THE RESULT

An ion has M ≥ 2 active electrons. Each is excited with probability p, independently of the others, where 0 < p < 1. Each excited electron emits photons of the same energy E, which lies in the band, at the same rate A. Of all in-band photons, the fraction emitted from states with k excitations is

  fₖ = C(M−1, k−1) p^(k−1) (1−p)^(M−k),  k = 1, …, M.

Singly excited states therefore give f₁ = (1−p)^(M−1), and multiply excited states give S = 1 − (1−p)^(M−1).

Conventions: C(n, m) is the binomial coefficient. T is the electron temperature in energy units, so it stands for k_B T. The number k is counted immediately before the photon leaves. Photons are counted at emission, and neither reabsorption nor stimulated emission is included.

COMMENT 1, at “each is excited with probability p”

Problem 1. Collisions raise an unexcited active electron at the rate u and lower an excited one at the rate d. Spontaneous emission lowers it at the additional rate A. Find the stationary p, and the probability Pₖ that an ion carries k excitations.

Solution. Let w = d + A be the total downward rate. For one electron, the upward flow (1−p)u equals the downward flow pw, so

  p = u/(u + w).

For the whole ion, k rises to k+1 at the rate (M−k)u, because M−k electrons are available for excitation. It falls from k+1 to k at the rate (k+1)w, because any of k+1 electrons can drop.

The state k = 0 is linked to k = 1 alone, so in the stationary state the net flow through that link vanishes. The state k = 1 then has one link left, whose net flow must vanish too, and so on up the ladder. Hence

  Pₖ₊₁/Pₖ = (M−k)u / [(k+1)w].

Multiplying these ratios from 0 up to k−1 gives M(M−1)…(M−k+1)/k! = C(M, k), so

  Pₖ = P₀ C(M, k) (u/w)^k.

The sum over k is P₀(1 + u/w)^M = 1. With u/w = p/(1−p) this becomes

  Pₖ = C(M, k) p^k (1−p)^(M−k).

The binomial distribution thus follows from independent rates. Thermal equilibrium was not used; it enters when p is to be calculated from a temperature.

COMMENT 2, at “probability p”, when the plasma is dense

Problem 2. The colliding free electrons have a Maxwell distribution at temperature T. The upper level of an active electron lies E above the lower one, and g is the ratio of the upper to the lower statistical weight. Express p through T and a = A/d. What does the dense limit a → 0 do to S?

Solution. Detailed balance of the collisions fixes the ratio of their rates:

  u/d = g e^(−E/T) ≡ R.

Dividing numerator and denominator of p = u/(u + d + A) by d gives

  p = R/(1 + R + a).

At fixed R this falls as a grows. The collisional limit a → 0 therefore gives the largest p at the given temperature:

  p = R/(1 + R),  1 − p = 1/(1 + R).

Since S = 1 − (1−p)^(M−1) rises with p, the limit also gives the largest multiply excited share:

  S = 1 − (1 + R)^(−(M−1)).

Letting a go to zero does not remove the emission from the problem. The share is a ratio of photon rates, and A is a common factor of both. It cancels before the limit is taken.

COMMENT 3, at “the fraction emitted from states with k excitations”

Problem 3. Derive fₖ from Pₖ, and say where the last photon of a doubly excited ion is counted.

Solution. An ion with k excitations has k independent emitters, so it radiates at the rate kA. Per ion of the whole population, states with k excitations contribute kAPₖ. The identity

  k C(M, k) = M C(M−1, k−1)

turns this into

  kAPₖ = AMp · C(M−1, k−1) p^(k−1) (1−p)^(M−k).

Summed over k = 1, …, M, the factors behind AMp give [p + (1−p)]^(M−1) = 1. The total photon rate is therefore AMp, which is also the rate of M electrons that are each excited for the fraction p of the time. Division gives the stated fₖ.

The same fractions hold for radiated power, because every photon carries the energy E.

For M = 2 the result can be read off directly. Singly excited ions have the population 2p(1−p) and one emitter; doubly excited ions have the population p² and two emitters. The photon rates are in the ratio (1−p) : p, so f₁ = 1−p and f₂ = p.

A doubly excited ion that emits becomes singly excited. If it emits again before any other event, that second photon belongs to f₁. The label k describes the state at emission, not the state to which the ion was first raised.

COMMENT 4, at the exponent M−1

Problem 4. Explain without the binomial identity why M−1 appears where the populations have M. Then find the mean k over photons, and compare f₁ with the share s₁ of singly excited ions among all excited ions.

Solution. Pick a photon and name the electron that emitted it. That electron was certainly excited. The other M−1 electrons are independent of it, so each of them was excited with the unchanged probability p. The ion had k excitations if k−1 of these bystanders were excited, and the probability of that is fₖ. A photon comes from a singly excited state when all M−1 bystanders are unexcited, which gives (1−p)^(M−1).

The mean number of excitations at emission follows at once. It is one for the emitter plus the mean for the bystanders:

  ⟨k⟩ over photons = 1 + (M−1)p.

The mean over all ions is Mp. The difference between the two is 1−p, which is the certainty of the emitter's excitation minus its ordinary probability.

For the population share, divide P₁ by the probability that the ion is excited at all:

  s₁ = Mp(1−p)^(M−1) / [1 − (1−p)^M].

Its ratio to the emission share is

  s₁/f₁ = Mp / [1 − (1−p)^M].

The denominator equals p[1 + (1−p) + … + (1−p)^(M−1)]. The bracket has M terms, of which the first is 1 and the others are smaller, so the denominator is less than Mp. Hence s₁ > f₁. Counting ions instead of photons overstates the part played by singly excited states, since it gives an ion with several emitters the weight of an ion with one.

COMMENT 5, at “singly excited states therefore give”

Problem 5. Which k contributes most photons? At which p do multiply excited states give half of the emission?

Solution. Neighbouring shares have the ratio

  fₖ₊₁/fₖ = (M−k)p / [k(1−p)].

This exceeds 1 when (M−k)p > k(1−p), that is, when k < Mp. The shares therefore rise as long as k < Mp and fall afterwards. If Mp is not an integer, the largest share belongs to the first integer above Mp. In particular, doubly excited states outshine singly excited ones as soon as p > 1/M, which means more than one excitation per ion on average.

Half of the emission comes from multiply excited states when (1−p)^(M−1) = 1/2, so

  p½ = 1 − 2^(−1/(M−1)).

The corresponding odds p/(1−p) are

  R½ = 2^(1/(M−1)) − 1.

By Problem 2 the odds at finite density are R/(1+a). If R > R½, the multiply excited share thus falls to one half when radiative decay has reached the ratio

  a½ = R/R½ − 1

to collisional de-excitation. In the limit a = 0 and at fixed T, the half-way point corresponds to the excitation energy

  E½ = T ln(g/R½),

provided that g > R½. A smaller E at the same T and g gives S > 1/2.

COMMENT 6, at “probability p”, when p changes with time

Problem 6. At t = 0 all excitation and all collisional de-excitation stop, and the ions radiate until they are unexcited. The initial probability is p₀. Which share F₁ of the photons emitted after t = 0 comes from singly excited states?

Solution. Each electron now decays by itself, so the electrons stay independent, with p(t) = p₀ e^(−At). The result holds at each instant, but the instants must be weighted by the photon rate AMp(t). The singly excited states emit, per ion,

  ∫₀^∞ AMp (1−p)^(M−1) dt.

With dp = −Ap dt this becomes

  M ∫₀^p₀ (1−p)^(M−1) dp = 1 − (1−p₀)^M.

All states together emit Mp₀ photons per ion, one for each initial excitation. Hence

  F₁ = [1 − (1−p₀)^M] / (Mp₀).

Counting confirms the numerator. Every ion that starts with at least one excitation passes through k = 1 once and emits one photon there, and the fraction of such ions is 1 − (1−p₀)^M.

F₁ is the average of (1−p)^(M−1) over p from 0 to p₀. The integrand falls with p, so the average exceeds its value at p₀, and F₁ > f₁(p₀). Comparison with Problem 4 also gives f₁ = s₁F₁ at p = p₀. A time-integrated spectrum of this decay therefore has a larger singly excited share than the stationary emission at p₀.

COMMENT 7, at “independently of the others”

Problem 7. Electrons in one ion obey the exclusion principle. Let M electrons occupy D lower and U upper spin-orbitals, with M ≤ D and M ≤ U. Each upper orbital lies E above each lower one, and there is no interaction apart from exclusion. The populations are thermal at T. Any excited electron can drop into any empty lower orbital at the same rate b. Find the shares hₖ that replace fₖ, and recover fₖ as a limit.

Solution. There are C(D, M−k) C(U, k) ways to place k electrons in upper orbitals and the rest in lower ones. Each has the Boltzmann weight x^k with x = e^(−E/T). The lower group then has D−M+k empty orbitals, so the photon rate is b k(D−M+k). Two identities absorb these factors:

  k C(U, k) = U C(U−1, k−1),
  (D−M+k) C(D, M−k) = D C(D−1, M−k).

The common factor bDUx cancels in the shares, which leaves

  hₖ = C(D−1, M−k) C(U−1, k−1) x^(k−1) / Σ,

where Σ is the sum of the numerators over k = 1, …, M.

This is the bystander argument again. The upper orbital that emits is occupied and the lower orbital that receives is empty. The other M−1 electrons are spread over the remaining D−1 lower and U−1 upper orbitals.

Neighbouring shares now have the ratio

  hₖ₊₁/hₖ = (M−k)(U−k)x / [k(D−M+k)].

Let D and U grow without bound at fixed U/D = g. Then (U−k)/(D−M+k) → g, and the ratio tends to (M−k)gx/k. Since gx = R = p/(1−p) in the collisional limit, this is the ratio of Problem 5, and hₖ → fₖ. Independence is thus the limit of many orbitals per electron.

For finite shells, the ratio differs from the independent one by the factor

  (U−k)D / [U(D−M+k)].

It is greater than 1 when k < MU/(U+D) and smaller than 1 when k > MU/(U+D). 

COMMENT 8, at the result as a whole: Tb23+

Problem 8. Tb23+ ions are in a dense plasma with an electron temperature of 120 eV. Estimate the share of in-band emission from multiply excited states, first with independent electrons and then with exclusion. How much radiative decay would bring the first estimate down to one half?

Solution. Terbium has the atomic number 65, so the ion keeps 65 − 23 = 42 electrons. The model assumes that 36 of them form a passive core. This leaves M = 6 active electrons, which are assumed to start in 4d and to be excited to 4f. A shell of orbital quantum number l has 2(2l+1) spin-orbitals, so D = 10, U = 14 and g = 7/5. The excitation energy, equal to the photon energy, is assumed to be E = 190 eV for every excitation. “Dense” is taken as the collisional limit a = 0. The numbers below belong to this model.

Step 1, the excitation probability. The Boltzmann factor is x = e^(−E/T) = 0.205, so R = gx = 0.287 and

  p = R/(1+R) = 0.223.

Step 2, independent electrons. Singly excited states give

  f₁ = (1−p)⁵ = 0.283,

and multiply excited states give

  S = 1 − f₁ = 0.717.

More than half of the in-band photons thus come from multiply excited states. The mean number of excitations per ion is Mp = 1.34. It lies between 1 and 2, so by Problem 5 the doubly excited states contribute most. The mean over photons is 1 + 5p = 2.12.

Step 3, exclusion. Inserting D = 10, U = 14 and the same x into Problem 7 gives the last column.

  k    fₖ, independent    hₖ, with exclusion
  1    0.2828             0.1501
  2    0.4063             0.4006
  3    0.2336             0.3290
  4    0.0671             0.1061
  5    0.0096             0.0136
  6    0.0006             0.0006

The multiply excited share becomes 1 − h₁ = 0.850, which is larger than S. For the step from k = 1 to k = 2, the factor of Problem 7 is 13·10/(14·5) = 13/7, and it shifts emission away from the singly excited states. Doubly excited states remain the strongest contributors.

Step 4, ions against photons. With independent electrons, the singly excited fraction of all excited ions is s₁ = 0.485, whereas these ions supply the fraction 0.283 of the photons. If the excitation and the collisions stopped suddenly, the singly excited share of the photons emitted from then on would be F₁ = 0.583.

Step 5, the half-way conditions for independent electrons. For M = 6 the odds are R½ = 2^(1/5) − 1 = 0.149. The multiply excited share falls to one half at

  A/d = a½ = R/R½ − 1 = 0.933.

For any smaller ratio of radiative to collisional decay, multiply excited states supply the larger part. In the collisional limit, the same conclusion holds for every assumed excitation energy below

  E½ = T ln(g/R½) = 269 eV.

The excitation energy E is varied in the plot of the multiply excited share, with T = 120 eV, M = 6, D = 10, U = 14 and a = 0 held fixed. Both shares fall as E grows, and the one with exclusion stays above the one for independent electrons. The independent share reaches one half at E½, above the assumed 190 eV, and the share with exclusion does so only at a still higher energy.

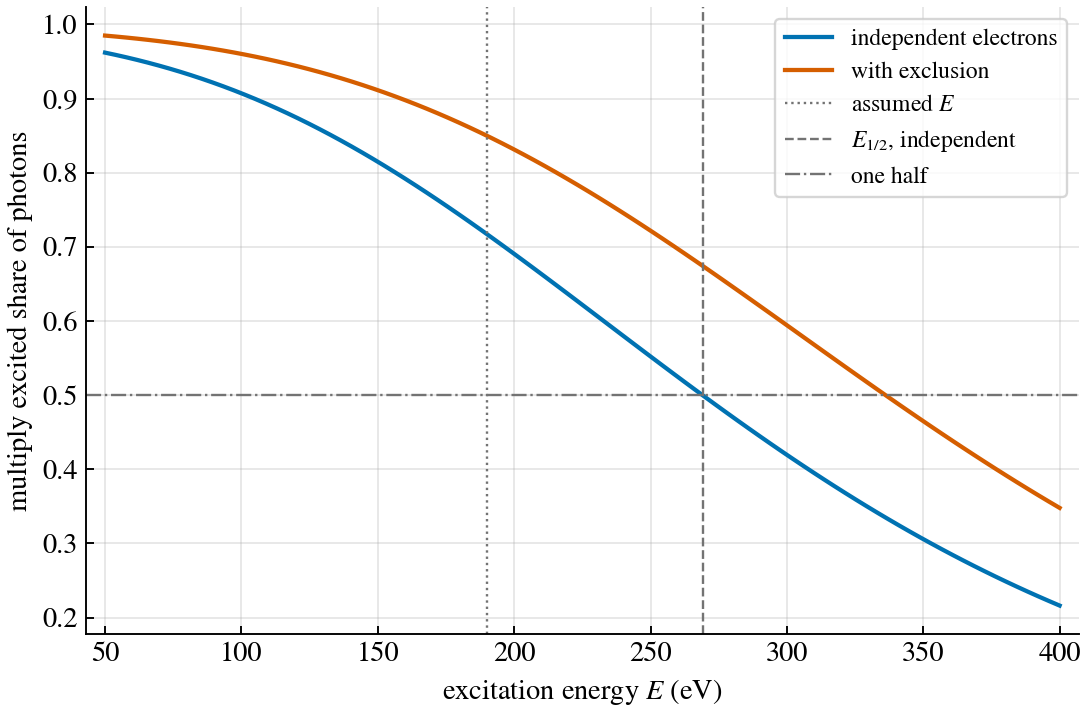

Answer: in the model of Tb23+ at 120 eV, multiply excited states supply the fraction 0.717 of the in-band emission if the six active electrons are independent, and 0.850 if they share the 4d and 4f orbitals under exclusion.